# Programming a memory cell with a voltage staircase

A floating-gate cell stores data as trapped electrons, which shift its threshold voltage by $U$. In this model calculation, electrons tunnel in during gate pulses, each higher than the last by a fixed step.

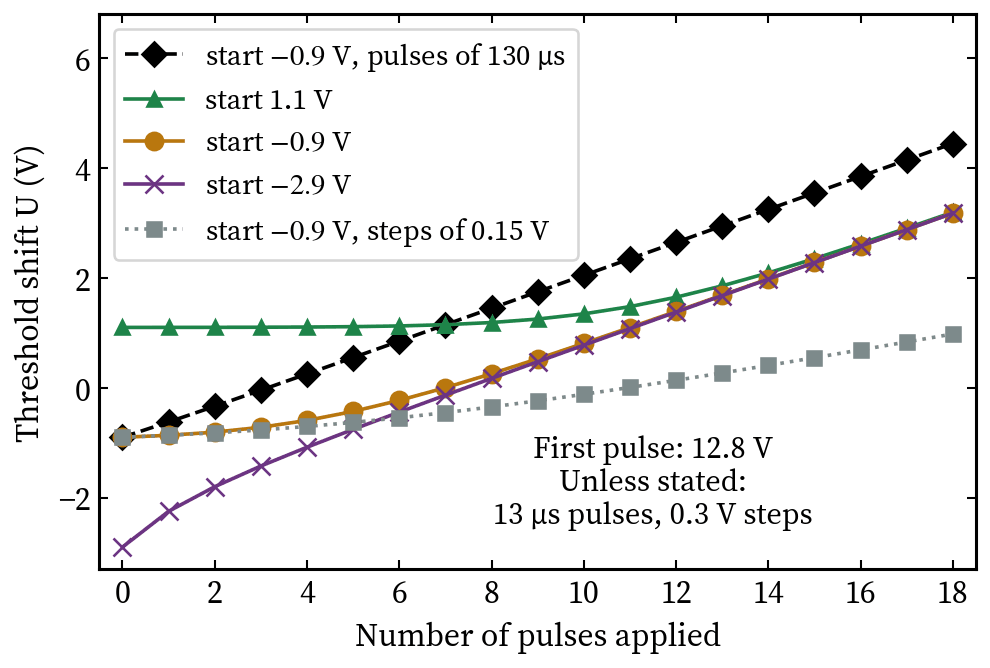

**1. The three solid curves start up to 4 V apart. What brings them together?**

The oxide field grows with $V_g-U$, where $V_g$ is the pulse height. The purple cell starts low, feels a strong field and charges quickly. The green cell barely charges until the rising gate voltage catches up. Each cell settles where one pulse raises $U$ by as much as the gate rises between pulses. Check this against the slope at the right: the staircase sets it, and the starting value is forgotten.

**2. Suppose we check $U$ after every pulse and stop once it passes 0.5 V. What do smaller steps buy?**

Orange passes this target at about pulse 9, grey at about pulse 15. The extra pulses buy precision: a cell can overshoot by at most its last gain, and grey's gains near the target are about half of orange's.

**3. Do pulses ten times longer finish the job sooner?**

Go left from orange's last point until you meet the black curve, just before pulse 14. Black needs four fewer pulses, but its total pulse time is $14\times130\ \text{µs}\approx1.8$ ms, against $18\times13\ \text{µs}\approx0.23$ ms. Counting pulse time alone, it is nearly eight times slower.

**4. What does the gap between black and orange reveal about tunnelling?**

At the right both gain the same charge per pulse, but black takes ten times as long, so its average current is ten times smaller. The last pulse is $12.8+17\times0.3=17.9$ V high. After it, $V_g-U$ is about 14.7 V for orange and 13.4 V for black. A drop of only 9% in the driving voltage cuts the current tenfold. This steepness is what makes the staircase correct itself so firmly.

Cost: the calculation behind this took 0.04 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
